# How much does a residual-layer etch narrow the base of an imprinted line?

**Question.** I have a grating imprinted in PMMA. The lines are 500 nm wide at the foot, their walls lean slightly inward towards the top, and a residual layer of 100 nm covers the substrate under lines and trenches alike. I want to remove that layer with a breakthrough etch that goes mostly downward, with some overetch and a little lateral attack. My first thought was that a vertical etch can't change the width of the base, but then I wondered about the taper. How does the final width at the substrate depend on the residual thickness $r$, the fractional overetch $f$, the wall taper $\alpha$ and the lateral-to-vertical etch ratio $b$?

---

**Answer.** The change in base width is

$$
\boxed{\;\Delta W=-2r\left[f\tan\alpha+(1+f)\,b\right]\;}
$$

A vertical etch that stops at the moment of clearing ($b=0$, $f=0$) leaves the base width unchanged. A vertical etch that continues beyond clearing narrows a tapered line, because it brings a higher and narrower part of the surface profile down to the substrate. Lateral attack narrows the line during the whole etch.

The derivation uses a simple rate law for which the formula needs no expansion. A second rate law then shows in what sense the formula is a first-order result.

## Premises and conventions

**Geometry.** Let $z$ be the height above the substrate and $x$ the horizontal distance from the centre plane of a line. The line is symmetric and long in the third direction, so the problem is two-dimensional. The residual layer fills $0<z<r$. On it stands a line of height $H$ with a flat top, and between neighbouring lines there is a flat trench floor at $z=r$.

The taper $\alpha$ is measured from the vertical, with $0\le\alpha<\pi/2$, and it is constant along the wall. If $w$ is the width at the foot of the line, at $z=r$, the right wall is

$$
X_0(z)=\frac w2-(z-r)\tan\alpha,\qquad r\le z\le r+H. \tag{1}
$$

The base width is $w$ before the etch. After the etch it is the width $W$ of the resist where it meets the substrate. The bias is $\Delta W=W-w$, so a negative value means a loss.

**Etch clock.** Let $s$ be the depth removed so far from a horizontal resist face. This replaces time, so the vertical rate may vary during the etch. The floor clears at $s=r$, and the etch stops at

$$
s=D=(1+f)\,r,\qquad f\ge 0. \tag{2}
$$

For a constant vertical rate, $f$ is also the extra time divided by the time to clear. After clearing, $s$ continues to count the depth that a horizontal resist face would lose.

**Rate law A.** Let $\mathbf n=(n_x,n_z)$ be the unit normal pointing out of the resist. While the clock advances by $ds$, a surface element recedes along its normal by

$$
d\ell=\left(n_z+b\,|n_x|\right)ds . \tag{3}
$$

A horizontal face has $n_z=1$ and recedes by $ds$. A vertical face has $|n_x|=1$ and recedes by $b\,ds$. Thus $b$ is the lateral-to-vertical etch ratio. It is constant throughout the etch and the same everywhere on the resist.

**Other premises.** The resist is homogeneous and doesn't flow, and nothing is redeposited. The substrate isn't etched, and its exposure doesn't change the resist rates. The line also has to survive, which requires

$$
H>fr,\qquad \frac w2-H\tan\alpha-bD>0. \tag{4}
$$

The first condition keeps the top above the substrate. The second keeps a flat top of positive width, as step 1 will show.

## Step 1: each half of the profile moves as a rigid shape

On the right half of the line, every outward normal has $n_x\ge0$ and $n_z\ge0$. There, equation (3) is a scalar product:

$$
d\ell=\mathbf n\cdot(b,1)\,ds .
$$

Take any face on this side, lying in the plane $\mathbf n\cdot\mathbf x=C$. After the clock has advanced to $s$, the face lies in

$$
\mathbf n\cdot\mathbf x=C-\mathbf n\cdot(b,1)\,s .
$$

This is the original plane translated by the vector

$$
\mathbf u=(-bs,\,-s). \tag{5}
$$

The vector doesn't contain $\mathbf n$. The top, the wall and the floor therefore all undergo the same translation, and so do their intersections.

The corner at the foot needs one more check, since an etch could in principle open new faces there. Any such face would start as a plane through the corner, with a normal between that of the wall and that of the floor. Its motion also follows (5), so it would still pass through the translated corner. No face of finite length appears, and the foot stays sharp.

The same conclusion follows from the height profile $h(x,s)$ of the right half. Its slope is $h_x\le0$, and its normal is $(-h_x,1)/\sqrt{1+h_x^2}$. The drop at fixed $x$ is the normal recession multiplied by $\sqrt{1+h_x^2}$, so

$$
\frac{\partial h}{\partial s}=-1+b\,\frac{\partial h}{\partial x},
\qquad
h(x,s)=h(x+bs,0)-s. \tag{6}
$$

Differentiating the solution verifies the equation: the derivative with respect to $s$ gives $b$ times the slope, minus one. The solution is the initial profile shifted left by $bs$ and down by $s$, as in (5).

The left half is the mirror image, translated by $(+bs,-s)$. Both halves give the same top height, $r+H-s$, and they join on the flat top. The half-width of that top is $w/2-H\tan\alpha-bs$, which is positive up to $s=D$ by (4). In the trench, the floors belonging to neighbouring lines move apart, and the gap between them is filled by the same horizontal plane at $z=r-s$.

## Step 2: the wall during the etch

A wall point now at height $z$ came from height $z+s$ and has moved inward by $bs$. Hence

$$
X(z,s)=X_0(z+s)-bs
=\frac w2-(z+s-r)\tan\alpha-bs, \tag{7}
$$

for $r-s\le z\le r+H-s$.

The substrate doesn't alter this expression in the region $z\ge0$. Each surface point there has arrived along a straight path from above, so its path has stayed in the region above the substrate. The part of the translated profile that would lie at $z<0$ is simply absent.

## Step 3: the base up to clearing

For $s\le r$, the wall meets the residual floor at $z=r-s$. Inserting this height in (7) makes the taper term vanish:

$$
X(r-s,s)=\frac w2-bs .
$$

At the moment of clearing, $s=r$, this foot reaches the substrate. The base width is then

$$
W_{\rm clear}=w-2br. \tag{8}
$$

The taper has no effect up to this point, since the foot of the wall travels down together with the floor. With $b=0$ it travels straight down, and $W_{\rm clear}=w$.

## Step 4: the base during overetch

For $s\ge r$, the substrate fixes the height of the base at $z=0$. Equation (7) gives

$$
X(0,s)=\frac w2-(s-r)\tan\alpha-bs. \tag{9}
$$

The point of the wall profile that is now at the substrate started at height $s$, which is $s-r$ above the original foot. At that height the original profile was narrower by $(s-r)\tan\alpha$ on each side. This is the origin of the taper term.

At the end of the etch, $s=(1+f)r$ and $s-r=fr$. Condition (4) ensures $fr<H$, so the relevant point does lie on the original wall. Therefore

$$
W=2X(0,D)=w-2fr\tan\alpha-2(1+f)rb,
$$

and subtracting $w$ gives

$$
\Delta W=-2r\left[f\tan\alpha+(1+f)\,b\right]. \tag{10}
$$

Under rate law A this holds for any taper and etch ratio that satisfy the premises. No small quantity has been dropped.

## Step 5: the same result from the rate of width loss

Equations (8) and (9) correspond to two stages:

$$
\frac{dW}{ds}=
\begin{cases}
-2b, & 0<s<r,\\
-2(b+\tan\alpha), & r<s<(1+f)r.
\end{cases} \tag{11}
$$

The first stage lasts for a depth $r$ and the second for a depth $fr$. Integration gives

$$
\Delta W=-2br-2fr\,(b+\tan\alpha), \tag{12}
$$

which is (10) with its terms regrouped. The limiting cases can be read off directly:

| Etch | Change of base width |
|---|---|
| Vertical, stopped at clearing: $b=0$, $f=0$ | $0$ |
| Vertical with overetch: $b=0$ | $-2rf\tan\alpha$ |
| Lateral attack, stopped at clearing: $f=0$ | $-2rb$ |
| Vertical walls: $\alpha=0$ | $-2r(1+f)b$ |

So your first thought is right for a vertical etch up to clearing. For a vertical etch with overetch, it is right if the walls are vertical too.

## Two consequences for the linewidth

**Compensation.** The bias (10) doesn't contain $w$. To obtain a target width $W_{\rm t}$ at the substrate, the imprinted foot must have the width

$$
w=W_{\rm t}+2r\left[f\tan\alpha+(1+f)b\right].
$$

**Uneven residual layer.** Suppose two places have residual thicknesses $r_1$ and $r_2$, equal foot widths $w$, and the same etch depth $D\ge\max(r_1,r_2)$. Written in terms of $D$, the final width at place $i$ is

$$
W_i=w-2(D-r_i)\tan\alpha-2bD .
$$

The difference is

$$
W_1-W_2=2(r_1-r_2)\tan\alpha. \tag{13}
$$

The lateral term cancels, because both places are exposed to the same etch. The place with the thicker residual layer keeps the wider line, since it receives less overetch.

## Step 6: what "first order" means

The ratio $b$ fixes the rates of horizontal and vertical faces. It doesn't by itself fix the rate of a tilted face. Rate law A is one way to connect the two. Another is **rate law B**, a sum of an isotropic part and a vertically directed part:

$$
d\ell=\left[b+(1-b)\,n_z\right]ds,\qquad 0\le b\le1. \tag{14}
$$

Horizontal and vertical faces again recede by $ds$ and $b\,ds$, so $b$ has the same meaning as before.

**The planar wall.** The right wall has the normal $\mathbf n=(\cos\alpha,\sin\alpha)$. Its horizontal shift at fixed height is the normal recession divided by $\cos\alpha$. Over the whole etch this amounts to

$$
D\,\frac{b+(1-b)\sin\alpha}{\cos\alpha}
=D\left[b\sec\alpha+(1-b)\tan\alpha\right].
$$

The initial wall plane, extended down to $z=0$, lies at $x=w/2+r\tan\alpha$. Subtracting the shift, doubling and subtracting $w$ gives

$$
\Delta W_{\rm B}=2r\tan\alpha-2(1+f)r\left[b\sec\alpha+(1-b)\tan\alpha\right],
$$

or, after collecting terms,

$$
\Delta W_{\rm B}=-2r\left[f\tan\alpha+(1+f)\,b\,(\sec\alpha-\tan\alpha)\right]. \tag{15}
$$

**The foot.** Equation (15) applies if the planar wall reaches the substrate. Under law B, a surface point with normal $\mathbf n$ is displaced by $-(1-b)D\,\hat{\mathbf z}-bD\,\mathbf n$. This vector does depend on $\mathbf n$. The initial corner contains all normals between those of the wall and the floor, so it spreads into a circular arc of radius $bD$ centred at

$$
\left(\frac w2,\;r-(1-b)D\right).
$$

The arc joins the wall at the height

$$
z_{\rm j}=r-(1-b)D-bD\sin\alpha .
$$

The base is set by the planar wall when $z_{\rm j}\le0$, which is the condition

$$
f\ge(1+f)\,b\,(1-\sin\alpha). \tag{16}
$$

For $f=0$ and $b>0$ this condition fails. The lowest point of the arc then touches the substrate at $x=w/2$, and the base has lost nothing yet. Under law B, the overetch has to remove this rounded foot before the lateral term appears in full.

**The expansion.** Keep $f>0$ fixed and let $b$ and $\alpha$ become small together. Condition (16) is then met, because its right-hand side tends to zero. Also $\sec\alpha-\tan\alpha=1-\alpha+O(\alpha^2)$, so

$$
\Delta W_{\rm B}=-2r\left[f\tan\alpha+(1+f)b\right]+O(b\alpha). \tag{17}
$$

The two laws agree to first order in $b$ and $\alpha$, and they differ by a term that contains the product of the two. This is the sense in which (10) is a first-order formula when the rate of tilted faces follows law B.

## Numerical illustration: the PMMA grating

Take the residual thickness $r=$ 100 nm and the foot width $w=$ 500 nm from the question. The remaining parameters are assumed: a line height $H=$ 300 nm, a taper $\alpha=$ 3° from the vertical, a fractional overetch $f=$ 0.2 and an etch ratio $b=$ 0.1. The results belong to this model grating.

The total etch depth is $D=(1+f)r=$ 120 nm. Both conditions in (4) are satisfied: the line keeps a height $H-fr=$ 280 nm and a flat top 444.6 nm wide.

Equation (10) gives the following budget:

| Contribution | Value in nm |
|---|---|
| Taper, $-2rf\tan\alpha$ | -2.1 |
| Lateral attack, $-2r(1+f)b$ | -24.0 |
| Total, $\Delta W$ | -26.1 |

In terms of the two stages, the base is 480.0 nm wide at clearing, and the overetch changes it by a further -6.1 nm. The final base width is

$$
W=w+\Delta W=
$$

**473.9 nm.**

With the same parameters, condition (16) is met, and rate law B gives $\Delta W_{\rm B}=$ -24.9 nm. The two rate laws differ here by 1.2 nm. In this model the lateral term is the larger part of the bias, and a vertical breakthrough stopped at clearing would have left the base at 500 nm.

The base width $W$ under rate law A is plotted against the etch depth $s$, continued past the chosen end of the etch, for $r=$ 100 nm and $w=$ 500 nm; before clearing, it is the width at the foot of the line. With $b=$ 0.1, the curves for vertical walls and for a taper of 3° coincide up to clearing and separate only during overetch. With $b=0$ and the same taper, the width stays constant up to clearing and then falls.

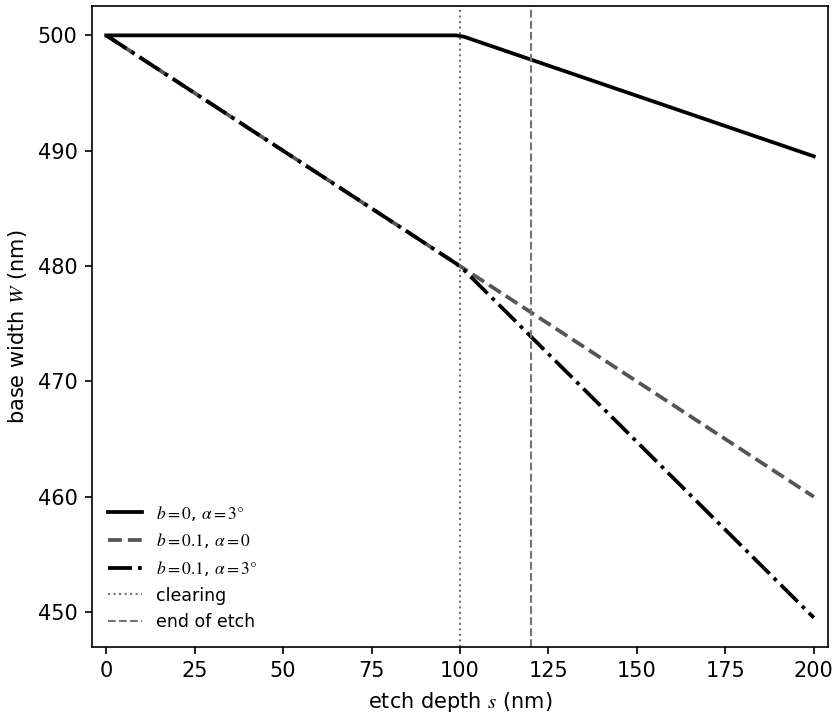

